# Growth rate in patterned windows: linear response to the open fraction

A masked wafer consumes precursor in its windows, and diffusion through the gas replaces what is consumed. Let the open fraction of the surface vary as $f(x)=f_0+\varepsilon\cos qx$ below a stagnant gas layer of thickness $d$. If $D$ is the diffusion coefficient of the precursor and $k$ its surface rate constant, the growth rate $R$ in a window at $x$ differs from the rate $R_0$ of the uniform pattern $f=f_0$ by

$$\frac{R(x)-R_0}{R_0}=-\frac{\varepsilon k\cos qx}{Dq\coth(qd)+f_0k}\tag{1}$$

to first order in $\varepsilon$. Each note below is headed by the phrase or step that it justifies.

## 1. On "a stagnant layer over a patterned wafer"

The wafer lies in the plane $z=0$ and the layer fills $0<z<d$. The number density of precursor molecules is $C(x,z)$. The premises are these.

- **P1, gas.** The layer is an isothermal continuum at rest. The precursor is dilute, moves by Fick's law with constant $D$, and does not react in the gas.
- **P2, reservoir.** At $z=d$ the concentration is held at $C_0$, whatever the pattern below.
- **P3, windows.** The precursor reacts irreversibly and at first order, so that a unit of open area consumes $kC$ molecules per unit time. The constant $k$ is a velocity and is the same in every window. Each molecule leaves one atom in the crystal, as in $\mathrm{GeH_4\to Ge+2H_2}$. With $N$ atoms per unit volume of crystal, the growth rate is $kC/N$.
- **P4, mask.** The mask consumes no precursor and passes no adsorbed material to the windows.
- **P5, geometry.** The surface is treated as flat throughout growth. The windows are stripes along $y$, of pitch $p$ and local width $fp$. The pattern repeats without end, with period $\Lambda=2\pi/q$.
- **P6, scales.** The pitch is small compared with each of $\Lambda$, $d$ and $D/k$. The growth time is long compared with the time $\tau$ found in note 2.

The amplitude $\varepsilon$ is an absolute change of open fraction, so the relative change of open area is $\varepsilon/f_0$. Since $f$ lies between 0 and 1, we take $f_0>0$ and $0\le\varepsilon\le\min(f_0,1-f_0)$. The pattern is then most open at $x=0$ and least open at $x=\Lambda/2$.

Fick's law gives a flux $-D\,\partial C/\partial z$ in the direction of increasing $z$. We count the flux $J$ as positive toward the wafer, per unit of total area, mask included:

$$J(x)=D\,\frac{\partial C}{\partial z}\bigg|_{z=0}.\tag{2}$$

## 2. On "the gas is in a steady state"

By P1 the concentration obeys $\partial C/\partial t=D\nabla^2C$. By P3 and P4 the condition at the wafer is $J=\kappa(x)\,C(x,0)$, where $\kappa=k$ in a window and $\kappa=0$ on the mask.

Let $v$ be the difference between two solutions of period $\Lambda$ that start from different initial states. It obeys the same diffusion equation and the same condition at the wafer, and it vanishes at $z=d$. Multiply its equation by $v$ and integrate by parts over one period of the layer. The side terms cancel by periodicity and the top term vanishes, which leaves

$$\frac12\frac{\mathrm d}{\mathrm dt}\iint v^2\,\mathrm dx\,\mathrm dz=-D\iint|\nabla v|^2\,\mathrm dx\,\mathrm dz-\int\kappa\,v(x,0)^2\,\mathrm dx.$$

The last term cannot be positive. For a function that vanishes at one end of an interval of length $d$, Wirtinger's inequality gives $\int(\partial v/\partial z)^2\,\mathrm dz\ge(\pi/2d)^2\int v^2\,\mathrm dz$. The root mean square of $v$ therefore decays at least as fast as $\exp(-t/\tau)$, with

$$\tau=\frac{4d^2}{\pi^2D}.\tag{3}$$

For growth times long compared with $\tau$ we may thus use the steady equation

$$\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial z^2}=0,\qquad C(x,d)=C_0.\tag{4}$$

The argument holds for any $\kappa(x)\ge0$, and it also proves that the steady solution is unique, because the difference of two steady solutions would have to decay while being independent of time. If $\kappa$ is even in $x$, the mirror image of the solution is again a solution. By uniqueness the solution is then even, and a cosine series suffices to represent it.

## 3. On the origin of the hyperbolic cotangent

The gas problem can be solved before anything is said about the surface reaction. Suppose that the concentration at the wafer contains a ripple $a\cos sx$ of wavenumber $s>0$. Its continuation into the gas has the form $\phi(z)\cos sx$, and (4) requires $\phi''=s^2\phi$. The reservoir carries no ripple, so $\phi(d)=0$, while $\phi(0)=a$. The combination of hyperbolic functions that meets both conditions is

$$\phi(z)=a\,\frac{\sinh s(d-z)}{\sinh sd}.\tag{5}$$

Its slope at the wafer is $-as\coth sd$. By (2) the ripple adds $-G(s)\,a\cos sx$ to the flux, where

$$G(s)=Ds\coth sd,\qquad G(0)=\frac Dd.\tag{6}$$

The value at $s=0$ is the limit of the first expression, and it belongs to the linear profile $a(1-z/d)$. The minus sign in the flux means that a place of lowered concentration draws more precursor. We call $G$ the conductance of the layer at wavenumber $s$; like $k$, it is a velocity.

Equation (4) is linear, so the harmonics add. A surface concentration $\sum_{n\ge0}a_n\cos nqx$ draws the flux

$$J(x)=\frac Dd\,(C_0-a_0)-\sum_{n\ge1}G(nq)\,a_n\cos nqx.\tag{7}$$

Two properties of $G$ will be needed. First, $G(s)>Ds$, because the hyperbolic cotangent of a positive argument exceeds 1. Second, $G$ increases with $s$. With $\xi=sd$,

$$\frac{\mathrm d}{\mathrm d\xi}(\xi\coth\xi)=\frac{\sinh2\xi-2\xi}{2\sinh^2\xi}>0,$$

since $\sinh2\xi>2\xi$ for positive $\xi$. A short ripple of given amplitude therefore draws more flux than a long one.

## 4. On replacing windows and mask by the product $kf$

The true condition at the wafer switches between $k$ and zero from stripe to stripe. Average it over one pitch. Let $C_w$ be the mean concentration over a window, and $C_s$ the mean over window and mask together. The averaged flux is $J=fkC_w$, and the mean growth rate in the window is $kC_w/N$. The slowly varying part of the gas problem, however, involves $C_s$. The two means have to be related.

Because $p\ll\Lambda$, the stripes can be treated locally as a periodic grating of constant $f$. To lowest order in $kp/D$ the flux into a window is uniform across it, with the value $j=kC_w$. With $x$ measured from the centre of a window, this square wave of flux has the Fourier series

$$fj+\sum_{m\ge1}\frac{2j\sin m\pi f}{m\pi}\cos\frac{2\pi mx}{p}.$$

By note 3, each harmonic of the flux goes with a harmonic of the concentration that is $-1/G$ times as large. Since $p\ll d$, the hyperbolic cotangent may be set to 1, so that $G=2\pi mD/p$. The mean of $\cos(2\pi mx/p)$ over the window is $\sin(m\pi f)/(m\pi f)$. Multiplying these three factors and summing over $m$ gives

$$C_w=C_s-\frac{jp}{\pi^3Df}\sum_{m\ge1}\frac{\sin^2m\pi f}{m^3}.$$

Put $j=kC_w$. To first order in $kp/D$ the result is $C_w=(1-\eta)\,C_s$, with

$$\eta(f)=\frac{kp}{\pi^3Df}\sum_{m\ge1}\frac{\sin^2m\pi f}{m^3}.\tag{8}$$

At this order the fine structure acts as a replacement of $k$ by $k(1-\eta)$, both in the flux and in the growth rate. The inequality $\sin^2m\pi f\le m\pi f$ and the sum $\sum m^{-2}=\pi^2/6$ give $\eta\le kp/6D$ for every $f$. By P6 this is small compared with 1, and we pass to the limit $\eta\to0$:

$$J(x)=k\,f(x)\,C_s(x),\qquad R(x)=\frac{k\,C_s(x)}{N}.\tag{9}$$

The open fraction appears in the flux, which is counted per unit of total area. It does not appear explicitly in the growth rate, which is counted per unit of open area. The pattern affects $R$ through the concentration $C_s$, and the rest of the derivation is the calculation of $C_s$ from (7) and (9).

## 5. On the reference state

For $\varepsilon=0$ the surface concentration is a constant, $C_{s0}$. Equating the supply (7) to the consumption (9) gives

$$\frac Dd\,(C_0-C_{s0})=f_0k\,C_{s0}.\tag{10}$$

Define the Damköhler number of the patterned wafer as $\mathrm{Da}=f_0kd/D$. Then

$$C_{s0}=\frac{C_0}{1+\mathrm{Da}},\qquad R_0=\frac{kC_0}{N(1+\mathrm{Da})},\tag{11}$$

and the profile in the gas is $C_{s0}(1+f_0kz/D)$. The rate $R_0$ already contains the depletion caused by the mean open fraction. No assumption is made about the size of $\mathrm{Da}$: the expansion that follows is in $\varepsilon$, about this depleted state.

## 6. On "to first order in $\varepsilon$"

Write the surface concentration as

$$C_s(x)=C_{s0}\,[1+u(x)],\qquad u(x)=\sum_{n\ge0}u_n\cos nqx.$$

By (9), $u$ is also the relative change of the growth rate, $u=(R-R_0)/R_0$. Insert the series in (7) and use (10) for the constant part. The flux supplied by the gas is

$$J=C_{s0}\Big[f_0k-\sum_{n\ge0}G(nq)\,u_n\cos nqx\Big].$$

The flux consumed by the surface follows from multiplying out (9):

$$J=kC_{s0}\,\big[f_0+f_0u+\varepsilon\cos qx+\varepsilon u\cos qx\big].$$

Equate the two, cancel the terms $f_0k$, and move $f_0ku$ to the side that holds $G$:

$$\sum_{n\ge0}\big[G(nq)+f_0k\big]u_n\cos nqx=-k\varepsilon\,(1+u)\cos qx.\tag{12}$$

So far nothing has been expanded in $\varepsilon$. It is convenient to define the dimensionless response function

$$\chi(s)=\frac{k}{G(s)+f_0k},\qquad\chi_n=\chi(nq).\tag{13}$$

Note 9 proves that $u$ is of order $\varepsilon$. The product $\varepsilon u$ on the right of (12) is thus of second order, and linearising means dropping it. What remains on the right is the single harmonic $-k\varepsilon\cos qx$. The cosines are orthogonal and every bracket on the left is positive, so $u_n=0$ for $n\ne1$, while $u_1=-\varepsilon\chi_1$. Hence

$$\frac{R(x)-R_0}{R_0}=-\varepsilon\chi_1\cos qx=-\frac{\varepsilon k\cos qx}{Dq\coth(qd)+f_0k},$$

which is (1). The quantities $C_0$ and $N$ have cancelled. With (5), the concentration throughout the layer is, to the same order,

$$C(x,z)=C_{s0}\left[1+\frac{f_0kz}{D}-\varepsilon\chi_1\frac{\sinh q(d-z)}{\sinh qd}\cos qx\right].\tag{14}$$

The linearised problem obeys superposition. If the open fraction contains several small harmonics, each is multiplied by $-\chi$ at its own wavenumber and the results are added.

## 7. On the sign and the two terms of the denominator

Since $\chi_1>0$, growth is slowest where the pattern is most open. The denominator can be read from the balance that produced it. An increase of open fraction by $\varepsilon$ would raise the consumption by $k\varepsilon C_{s0}$ if the concentration stayed fixed. The concentration falls instead by $\varepsilon\chi_1C_{s0}$, and this fall has two effects. It draws more precursor from the gas, in proportion to $G(q)$, and it lowers the consumption of the area that was already open, in proportion to $f_0k$. Together the two effects cover the added demand, so their coefficients add. Leaving out the term $f_0u$ in note 6 would overstate the response by the factor $1+f_0k/G(q)$.

A lower growth rate does not mean a lower uptake per unit of wafer area. With $J_0=f_0kC_{s0}$, linearising the product $fC_s$ in (9) gives

$$\frac{J-J_0}{J_0}=\Big(\frac1{f_0}-\chi_1\Big)\varepsilon\cos qx=\frac{\varepsilon}{f_0}\,\frac{G(q)}{G(q)+f_0k}\cos qx.\tag{15}$$

The more open regions thus receive more material in total and grow thinner layers. If $f_0k\ll G(q)$, the uptake follows the open area and the relative change of rate is small compared with $\varepsilon/f_0$. If $f_0k\gg G(q)$, then $\chi_1$ approaches $1/f_0$: the uptake is nearly uniform, and each region divides the same supply among its windows.

The source of the extra uptake follows from (5). The slope of the ripple at $z=d$ is $1/\cosh qd$ times its slope at $z=0$. That fraction of the flux modulation enters from the reservoir directly above. By conservation of molecules the remainder, $1-1/\cosh qd$, arrives by lateral diffusion from the less open regions.

## 8. On long and short periods

Because $G$ increases with wavenumber, $\chi$ decreases. Its largest value is

$$\chi_0=\frac{kd/D}{1+\mathrm{Da}}=-\frac{\partial\ln R_0}{\partial f_0},\tag{16}$$

where the second equality follows by differentiating (11). The limit $q\to0$ of (1) is therefore what one obtains by applying the uniform formula (11) at each point with the local open fraction, and then linearising. At any finite period this local rule overstates the modulation, by the factor

$$\frac{\chi_0}{\chi_1}=1+\frac{qd\coth qd-1}{1+\mathrm{Da}}.\tag{17}$$

For $qd\ll1$, the expansion $\xi\coth\xi=1+\xi^2/3+O(\xi^4)$ turns this into

$$\chi_1\simeq\frac{\chi_0}{1+q^2L^2},\qquad L=\frac{d}{\sqrt{3(1+\mathrm{Da})}}.$$

The length $L$ sets the first departure from the local rule as the period is shortened.

For $qd\gg1$, the difference $\coth qd-1=2/[\exp(2qd)-1]$ is exponentially small, and

$$\chi_1\simeq\frac{1}{qD/k+f_0}.\tag{18}$$

In this limit the ripple (5) decays as $\exp(-qz)$ and dies out below the reservoir. The layer thickness drops out of the relative modulation, although it still fixes $R_0$. The period enters (18) through its ratio to the length $D/k$.

The inequality $G(q)>Dq$ makes (18) an upper bound on $\chi_1$ for every $d$. This gives a layout rule. For a tolerance $\delta<\varepsilon/f_0$, the first-order amplitude $\varepsilon\chi_1$ stays below $\delta$, whatever the layer thickness, if

$$\Lambda\le\Lambda_\delta=\frac{2\pi D}{k\,(\varepsilon/\delta-f_0)}.\tag{19}$$

## 9. On the terms that were dropped

Let $T$ be the linear operation that multiplies a cosine series by $-\varepsilon\cos qx$ and then multiplies the $n$th harmonic of the product by $\chi_n$. The full equation (12) reads $u=T(1+u)$. Iteration gives

$$u=T1+T^21+T^31+\cdots,$$

where $T1$ denotes $T$ applied to the constant function 1. The $m$th term is proportional to $\varepsilon^m$, and the first is the result (1).

To test convergence, measure a cosine series by the sum $\|u\|$ of the absolute values of its coefficients, which bounds $|u(x)|$ at every point. Multiplication by $\cos qx$ splits each harmonic into two of half the amplitude, so it cannot increase this sum. Every $\chi_n$ is at most $\chi_0$. Each application of $T$ therefore multiplies the sum by at most

$$\varepsilon\chi_0\le f_0\chi_0=\frac{\mathrm{Da}}{1+\mathrm{Da}}<1.$$

The series converges geometrically for every admissible amplitude, and $\|u\|\le\varepsilon\chi_1/(1-\varepsilon\chi_0)$. This proves the claim of note 6 that $u$ is of order $\varepsilon$.

The second term follows from $\cos^2qx=(1+\cos2qx)/2$:

$$u=-\varepsilon\chi_1\cos qx+\frac{\varepsilon^2\chi_1}{2}\,\big(\chi_0+\chi_2\cos2qx\big)+O(\varepsilon^3).\tag{20}$$

Summing the geometric bound from the second term onward limits the error of (1), within the averaged model (9), at every $x$:

$$|u+\varepsilon\chi_1\cos qx|\le B=\frac{\varepsilon^2\chi_1(\chi_0+\chi_2)}{2(1-\varepsilon\chi_0)}.\tag{21}$$

Since $\chi_2<\chi_0$, the ratio of $B$ to the first-order amplitude is less than $\varepsilon\chi_0/(1-\varepsilon\chi_0)$. A sufficient condition for linear response is thus $\varepsilon\chi_0\ll1$. It contains $\chi_0$ because the product of two ripples has a uniform part, and a uniform disturbance meets the smallest conductance of the layer.

The uniform term in (20) raises the rate averaged over $x$. The total uptake nevertheless falls. Averaging $f(1+u)$ over a period, and using $1-f_0\chi_0=1/(1+\mathrm{Da})$, gives to second order

$$\frac{\langle J\rangle}{J_0}=1-\frac{\varepsilon^2\chi_1}{2f_0(1+\mathrm{Da})}.$$

The reason is that the modulation places more of the open area where the concentration is low.

Reversing the sign of $\varepsilon$ is the same as shifting the pattern by half a period. The difference between the rates at $x=\Lambda/2$ and $x=0$ is therefore odd in $\varepsilon$, and the second-order terms cancel from it:

$$\frac{R(\Lambda/2)-R(0)}{R_0}=2\varepsilon\chi_1+O(\varepsilon^3).\tag{22}$$

For a solution without expansion in $\varepsilon$, compare the coefficients of each harmonic in (12):

$$\begin{aligned}u_0&=-\tfrac12\varepsilon\chi_0u_1,\\u_1&=-\varepsilon\chi_1\big(1+u_0+\tfrac12u_2\big),\\u_n&=-\tfrac12\varepsilon\chi_n(u_{n-1}+u_{n+1}),\qquad n\ge2.\end{aligned}\tag{23}$$

Setting the harmonics above some order to zero leaves a finite linear system.

## 10. Illustration: germanium photodiode arrays grown from germane

Germanium is grown from germane in stripe windows of pitch $p=$ 50 µm. The window widths are graded so that the open fraction has mean $f_0=$ 0.3 and amplitude $\varepsilon=$ 0.1, with an array period $\Lambda=$ 2 mm. The growth time is chosen so that a uniform pattern of open fraction $f_0$ would receive a thickness $h_0=$ 1000 nm. The rates are steady, so the thickness at $x$ is $h_0[1+u(x)]$.

For the gas and the surface we take the assumed model parameters $D=$ 5 cm²/s, $k=$ 0.5 m/s and $d=$ 5 mm. The results below belong to this model and are not measured properties of germane.

**Scales.** The length $D/k$ is 1 mm, so $kp/D=$ 0.050, while $p/\Lambda=$ 0.025 and $p/d=$ 0.010. The settling time (3) is 20.3 ms. The Damköhler number is 1.50, and by (11) the reference concentration at the wafer is 0.400 times $C_0$.

**Response.** The wavenumber is $q=$ 3.14 mm⁻¹, which gives $qd=$ 15.7 and places the array in the short-period limit (18). The two terms of the denominator are $G(q)=$ 1.57 m/s and $f_0k=$ 0.150 m/s, so the diffusion term dominates the denominator. Then $\chi_1=$ 0.291, and the amplitude of the rate modulation is $\varepsilon\chi_1=$ 2.91 %. By (15) the uptake per unit of wafer area varies with the opposite sign and an amplitude of 30.4 %. The local rule (16) would give a rate amplitude of 20 %, too large by a factor of 6.88.

**Thickness.** The table compares the linear result with the second-order one and with the solution of (23) for the harmonics $n=0$ to 5.

| Position | Open fraction | First order (1), nm | Second order (20), nm | System (23), nm |
|---|---|---|---|---|
| $x=0$ | 0.40 | 970.9 | 974.1 | 974.0 |
| $x=\Lambda/2$ | 0.20 | 1029.1 | 1032.2 | 1032.3 |

**Errors.** Both first-order entries lie within the bound (21), $h_0B=$ 3.9 nm, of the last column. Most of the difference is the uniform second-order shift of 2.9 nm. The fine-structure correction (8) is 0.425 % at the mean open fraction, 0.397 % at $x=0$ and 0.408 % at $x=\Lambda/2$. The spread of these three values is less than a fiftieth of the amplitude $\varepsilon\chi_1$.

**Result.** By (22), the germanium in the least open part of the array is thicker than that in the most open part by 58.1 nm; the system (23) gives 58.3 nm. To hold the first-order amplitude within $\delta=$ 1 % at the same $f_0$ and $\varepsilon$, it suffices by (19) to shorten the period from 2 mm to 0.648 mm.

The period $\Lambda$ is varied in the figure, which shows the first-order amplitude $\varepsilon\chi_1$ at fixed $f_0=$ 0.3, $\varepsilon=$ 0.1 and the same $D$, $k$ and $d$. At short periods the amplitude follows the limit (18), which bounds it from above, and crosses the tolerance $\delta$ at $\Lambda_\delta$. Near $\Lambda=2\pi d=$ 31 mm, where $qd=1$, it falls away from that limit, and at longer periods it levels off at the 20 % of the local rule (16).

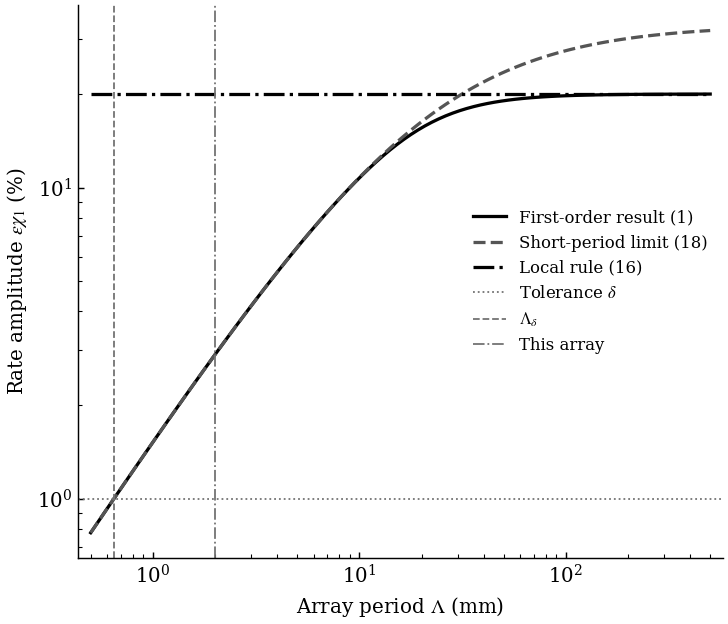

